# Response of the steady array recession rate

**Setting.** Model array of copper lines in silicon dioxide, metal area fraction $D$ = 0.5. Blanket rates at nominal pressure $P$ and fixed pad speed, both assumed: metal $R_m$ = 8 nm/s, oxide $R_o$ = 1 nm/s.

**Question.** One condition is changed at a time, and the array settles to a new steady state. How does the common recession rate $R$ respond?

- (a) $R_m$ is halved.
- (b) $R_o$ is doubled.
- (c) $D$ is raised to 0.6.
- (d) $P$ is raised by a factor $g$ = 1.2.
- (e) $R_m$ is raised without limit.

## Law

Premises:

- Preston removal: at fixed speed, each material's rate is proportional to its local pressure, with the same coefficient as on a blanket film.
- The pressure is uniform over each material, $p_m$ on metal and $p_o$ on oxide.
- Steady state: both surfaces recede at the same rate $R$.

Preston removal gives
$$R=R_m\frac{p_m}{P}=R_o\frac{p_o}{P}.$$

Load balance over the array area gives
$$D\,p_m+(1-D)\,p_o=P.$$

Insert $p_m=PR/R_m$ and $p_o=PR/R_o$, then divide by $PR$:
$$\boxed{\frac1R=\frac{D}{R_m}+\frac{1-D}{R_o}}$$

The two materials carry the load shares
$$w_m=\frac{DR}{R_m},\qquad w_o=\frac{(1-D)R}{R_o},\qquad w_m+w_o=1.$$

Here $R$ = 1.78 nm/s, $w_m$ = 0.111 and $w_o$ = 0.889. The oxide carries most of the load.

## Prediction by reasoning

Hold the old rate $R$ and ask what load the changed array needs, in units of the old load. The needed load is proportional to the rate, so the new rate is
$$\frac{R'}{R}=\frac{\text{load available}}{\text{load needed at the old rate}}.$$

- **(a) Down.** The metal needs twice its pressure, so the needed load is $1+w_m$. The small share $w_m$ keeps the drop far below a halving.
- **(b) Up.** The oxide needs half its pressure, so the needed load is $1-w_o/2$. Since $w_o<1$, the gain stays below a factor 2.
- **(c) Up.** An area fraction $\Delta D$ passes from oxide to metal. Because $R_m>R_o$, metal needs less pressure at the same rate. The needed load is $1-\Delta D\,(R/R_o-R/R_m)$.
- **(d) Up.** The needed load is unchanged and the available load is $g$, so $R'/R=g$.
- **(e) Up, to a ceiling.** The metal needs no pressure, so the needed load is $1-w_m=w_o$.

## Calculation

Put the changed values into the boxed law. In (d) both blanket rates are multiplied by $g$. In (e) the metal term vanishes, so $R'=R_o/(1-D)$.

| Change | $R'$ (nm/s) | $R'/R$ from the law | $R'/R$ from the load |
|---|---|---|---|
| (a) $R_m$ halved | 1.60 | 0.900 | 0.900 |
| (b) $R_o$ doubled | 3.20 | 1.80 | 1.80 |
| (c) $D$ raised | 2.11 | 1.18 | 1.18 |
| (d) $P$ raised | 2.13 | 1.20 | 1.20 |
| (e) $R_m\to\infty$ | 2 | 1.12 | 1.12 |

## Small changes

Differentiating the law gives
$$\frac{\partial\ln R}{\partial\ln R_m}=w_m,\qquad \frac{\partial\ln R}{\partial\ln R_o}=w_o,\qquad \frac{\partial R}{\partial D}=R^2\left(\frac1{R_o}-\frac1{R_m}\right).$$

- A material's load share is the sensitivity of $R$ to its blanket rate.
- The sign of the density effect is that of $R_m-R_o$: with $R_m<R_o$, raising $D$ would slow the array.

The factor $k$ multiplies $P$, $R_o$ or $R_m$, one at a time, and the plot shows the resulting $R'/R$ at fixed $D$ = 0.5, starting from $R_m$ = 8 nm/s and $R_o$ = 1 nm/s. At $k=1$ the curve for $R_o$ is much steeper than the one for $R_m$, as the load shares require. For larger $k$ the curve for $R_o$ falls below the proportional response to $P$, while the one for $R_m$ flattens towards its ceiling at 1.12.

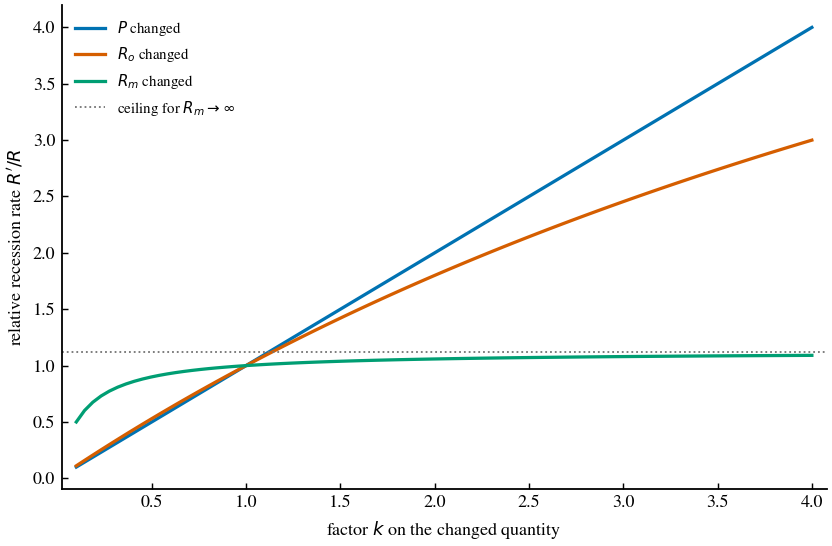

